Dear colleague,

A trial displacement field gives your pressurised shell a stiffness that is too high or correct, never too low, provided stiffness is read at the place where the load does its work. Below I derive this from the balance of forces and then apply it to a thick sphere with a linear radial trial field.

## Premises and conventions

The body occupies a bounded, connected region $\Omega$ with piecewise smooth boundary and outward unit normal $\mathbf n$. Strains are small, so all integrals run over the undeformed shape, and $\varepsilon(\mathbf v)=\tfrac12(\nabla\mathbf v+\nabla\mathbf v^{T})$. Tensile stress is positive. The stress $\sigma$ is symmetric, which is the balance of moments in the absence of body couples.

On the part $S_u$ of the boundary the displacement is prescribed, $\mathbf u=\bar{\mathbf u}$. On the rest, $S_t$, the traction $\bar{\mathbf t}$ is prescribed. A body force $\mathbf f$ per volume acts inside. The loads $\mathbf f$ and $\bar{\mathbf t}$ do not depend on the displacement; this is load control. I take $\mathbf f$ and $\sigma$'s first derivatives to be continuous up to the boundary, $\bar{\mathbf t}$ to be continuous on each smooth piece of $S_t$, and displacement fields to be smooth enough for the divergence theorem.

A field $\mathbf v$ is *admissible* if $\mathbf v=\bar{\mathbf u}$ on $S_u$. A *virtual displacement* $\mathbf w$ is a field with $\mathbf w=0$ on $S_u$. The virtual work of the loads is

$$L(\mathbf w)=\int_\Omega \mathbf f\cdot\mathbf w\,dV+\int_{S_t}\bar{\mathbf t}\cdot\mathbf w\,dS .$$

## Step 1: virtual work

Since $\sigma$ is symmetric, $\sigma:\nabla\mathbf w=\sigma:\varepsilon(\mathbf w)$. The product rule gives

$$\partial_j(\sigma_{ij}w_i)=(\partial_j\sigma_{ij})w_i+\sigma_{ij}\,\partial_jw_i .$$

Integrate this over $\Omega$, apply the divergence theorem on the left, and use $\mathbf w=0$ on $S_u$. After subtracting $L(\mathbf w)$,

$$\int_\Omega\sigma:\varepsilon(\mathbf w)\,dV-L(\mathbf w)=\int_{S_t}(\sigma\mathbf n-\bar{\mathbf t})\cdot\mathbf w\,dS-\int_\Omega(\operatorname{div}\sigma+\mathbf f)\cdot\mathbf w\,dV .$$

If $\operatorname{div}\sigma+\mathbf f=0$ in $\Omega$ and $\sigma\mathbf n=\bar{\mathbf t}$ on $S_t$, the right side vanishes, and

$$\int_\Omega\sigma:\varepsilon(\mathbf w)\,dV=L(\mathbf w)\quad\text{for every virtual displacement }\mathbf w. \tag{1}$$

Conversely, let (1) hold. Suppose a component $i$ of $\operatorname{div}\sigma+\mathbf f$ were non-zero at an interior point. By continuity it keeps its sign in a small ball around that point. Take $\mathbf w=\eta\,\mathbf e_i$, with $\eta$ smooth, positive in the ball and zero outside. The right side is then non-zero, a contradiction, so $\operatorname{div}\sigma+\mathbf f=0$. The surface integral alone remains. The same argument, with a ball centred on a smooth point of $S_t$ and meeting the boundary only in a smooth patch of $S_t$, gives $\sigma\mathbf n=\bar{\mathbf t}$ there. Hence (1) is equivalent to equilibrium plus the traction conditions. No material law has entered.

## Step 2: minimum potential energy

Now let $\sigma=C:\varepsilon(\mathbf u)$, where $C$ is symmetric, $e:C:e'=e':C:e$, and positive definite, $e:C:e>0$ for every non-zero symmetric $e$. Define

$$A(\mathbf v,\mathbf w)=\int_\Omega\varepsilon(\mathbf v):C:\varepsilon(\mathbf w)\,dV,\qquad U(\mathbf v)=\tfrac12A(\mathbf v,\mathbf v),\qquad \Pi(\mathbf v)=U(\mathbf v)-L(\mathbf v).$$

Let $\mathbf u$ be an admissible field that solves the equilibrium problem. Equation (1) reads $A(\mathbf u,\mathbf w)=L(\mathbf w)$. For any admissible $\mathbf v$ the difference $\mathbf w=\mathbf v-\mathbf u$ vanishes on $S_u$, so it is a virtual displacement. Symmetry of $C$ makes the two cross terms in $U(\mathbf u+\mathbf w)$ equal, and

$$\Pi(\mathbf v)-\Pi(\mathbf u)=\underbrace{A(\mathbf u,\mathbf w)-L(\mathbf w)}_{=0}+\tfrac12A(\mathbf w,\mathbf w)=U(\mathbf v-\mathbf u)\ge0. \tag{2}$$

Equality requires $\varepsilon(\mathbf v-\mathbf u)=0$ throughout, that is, $\mathbf v-\mathbf u$ is an infinitesimal rigid displacement. If $S_u$ has positive area it contains three points not on one line; a rigid displacement that vanishes there is zero, and the minimiser is unique. If $S_u$ is empty, $\mathbf u$ is fixed up to a rigid displacement, and (1) with rigid $\mathbf w$ shows that the loads must do no work on rigid displacements.

## Step 3: the Ritz error identity

Let the supports be fixed, $\bar{\mathbf u}=0$ on $S_u$ (no condition if $S_u$ is empty). Admissible fields and virtual displacements are then the same linear space. Choose linearly independent fields $\boldsymbol\varphi_i$ in it whose span $V_h$ contains no rigid displacement except zero. With $\mathbf v=\sum_ic_i\boldsymbol\varphi_i$,

$$\Pi=\tfrac12\sum_{ij}c_iA(\boldsymbol\varphi_i,\boldsymbol\varphi_j)c_j-\sum_ic_iL(\boldsymbol\varphi_i).$$

The quadratic part is $U(\mathbf v)$, which is positive unless all $c_i$ vanish. So $\Pi$ has one minimiser $\mathbf u_h$ in $V_h$, fixed by zero derivatives with respect to the $c_i$:

$$A(\mathbf u_h,\mathbf w_h)=L(\mathbf w_h)\quad\text{for all }\mathbf w_h\in V_h. \tag{3}$$

Equation (1) holds for the same $\mathbf w_h$. Subtraction gives $A(\mathbf u-\mathbf u_h,\mathbf w_h)=0$. Because the supports are fixed, $\mathbf w_h=\mathbf u_h$ is allowed, so the error is orthogonal to $\mathbf u_h$ in energy. Expanding $U$ of $\mathbf u=\mathbf u_h+(\mathbf u-\mathbf u_h)$ leaves no cross term:

$$\boxed{\,U(\mathbf u_h)=U(\mathbf u)-U(\mathbf u-\mathbf u_h)\,} \tag{4}$$

Setting $\mathbf w=\mathbf u$ in (1) and $\mathbf w_h=\mathbf u_h$ in (3) gives $L(\mathbf u)=2U(\mathbf u)$ and $L(\mathbf u_h)=2U(\mathbf u_h)$. Therefore $L(\mathbf u_h)\le L(\mathbf u)$. If the load has one amplitude $P>0$ with $L(\mathbf v)=P\,q(\mathbf v)$, then $q(\mathbf u_h)\le q(\mathbf u)$, and for $q(\mathbf u_h)>0$ the Ritz stiffness $P/q(\mathbf u_h)$ is at least the true $P/q(\mathbf u)$. This bounds the displacement conjugate to the load, not the displacement at each point.

## Step 4: the sphere

Take an isotropic shell $a\le r\le b$ with bulk modulus $\kappa>0$ and shear modulus $\mu>0$, pressure $p$ at $r=a$, a free outer surface and no body force. Here $S_u$ is empty. The normal at the bore is $-\mathbf e_r$, so the traction is $+p\,\mathbf e_r$. It does no work on translations, since $\mathbf e_r$ integrates to zero over the sphere, nor on rotations, which are tangential.

A radial field $v(r)\mathbf e_r$ has strains $v'$, $v/r$, $v/r$. With $\theta_v=v'+2v/r$ and $g_v=v'-v/r$, the deviatoric strain is $g_v\,(\tfrac23,-\tfrac13,-\tfrac13)$, whose square is $\tfrac23g_v^2$. Hence

$$U(v)=4\pi\int_a^b\Big(\tfrac12\kappa\theta_v^2+\tfrac23\mu g_v^2\Big)r^2dr,\qquad L(v)=4\pi a^2p\,v(a).$$

A radial rigid displacement needs $v/r=0$, so it is zero.

**True solution.** The stresses are $\sigma_{rr}=\kappa\theta_u+\tfrac43\mu g_u$ and $\sigma_{\theta\theta}=\kappa\theta_u-\tfrac23\mu g_u$. Since $g_u'+\frac{3}{r}\,g_u=\theta_u'$, the equilibrium equation $\sigma_{rr}'+2(\sigma_{rr}-\sigma_{\theta\theta})/r=0$ becomes $(\kappa+\tfrac43\mu)\,\theta_u'=0$. So $\theta_u$ is a constant, written $3\alpha$, and integrating $(r^2u)'=3\alpha r^2$ gives $u=\alpha r+\beta/r^2$. Then $\sigma_{rr}=3\kappa\alpha-4\mu\beta/r^3$, and the conditions $\sigma_{rr}(a)=-p$, $\sigma_{rr}(b)=0$ yield

$$\alpha=\frac{p\,a^3}{3\kappa(b^3-a^3)},\qquad \beta=\frac{p\,a^3b^3}{4\mu(b^3-a^3)} .$$

**Linear trial field.** Let $u_h=c_0+c_1r$. The field $1$ has $\theta=2/r$, $g=-1/r$; the field $r$ has unit strain in all three principal directions, so $\theta$ is the sum of these strains and $g$ vanishes. Dividing (3) by $4\pi$,

$$\begin{pmatrix}4(\kappa+\tfrac{\mu}{3})(b-a)&3\kappa(b^2-a^2)\\3\kappa(b^2-a^2)&3\kappa(b^3-a^3)\end{pmatrix}\begin{pmatrix}c_0\\c_1\end{pmatrix}=p\,a^2\begin{pmatrix}1\\a\end{pmatrix}.$$

The determinant is $3\kappa(b-a)^2D$ with

$$D=4(\kappa+\tfrac{\mu}{3})(a^2+ab+b^2)-3\kappa(a+b)^2=\kappa(b-a)^2+\tfrac43\mu(a^2+ab+b^2).$$

Cramer's rule, with $(b^3-a^3)-a(b^2-a^2)=b^2(b-a)$, gives

$$c_0=\frac{p\,a^2b^2}{(b-a)D},\qquad c_1=\frac{p\,a^2\left[\tfrac43\mu a-\kappa(3b-a)\right]}{3\kappa(b-a)D}.$$

The error $u-u_h$ contains $\beta/r^2$ with $\beta\neq0$, so it is not zero and its energy is positive. Since $L(v)=4\pi a^2p\,v(a)$, it follows that $u_h(a)<u(a)$.

## Numerical illustration

Consider a model alumina shell with $a$ = 10 mm, $b$ = 20 mm and $p$ = 100 MPa. I treat it as isotropic, with assumed moduli $\kappa$ = 250 GPa and $\mu$ = 160 GPa; the results belong to this model. Energies follow from $U=\tfrac12L$ for the two solutions, and from direct integration for the error.

| Quantity | True solution | Linear trial field |
|---|---|---|
| Bore displacement (µm) | 1.98 | 1.50 |
| Displacement at $r=(a+b)/2$ (µm) | 1.08 | 1.11 |
| Strain energy (mJ) | 124.17 | 94.35 |

The error field stores 29.82 mJ, which is the difference between the two strain energies, as (4) demands. The trial field captures 76.0 % of the bore displacement, so the stiffness $p/u(a)$ comes out too high by a factor of 1.32. At mid-wall the trial displacement is larger than the true one: the shell is too stiff where the pressure does its work, yet not at every radius.

The true displacement $u(r)$ is compared with the linear trial field $u_h(r)$ across the wall, from $a$ = 10 mm to $b$ = 20 mm, at $p$ = 100 MPa, $\kappa$ = 250 GPa and $\mu$ = 160 GPa. The straight line runs below the true curve at both surfaces and above it in the middle of the wall, and the gap is widest at the bore.

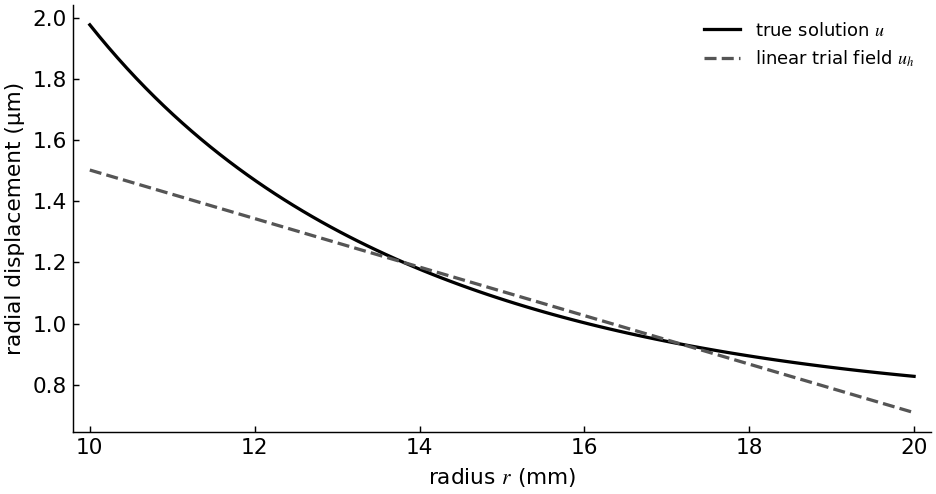

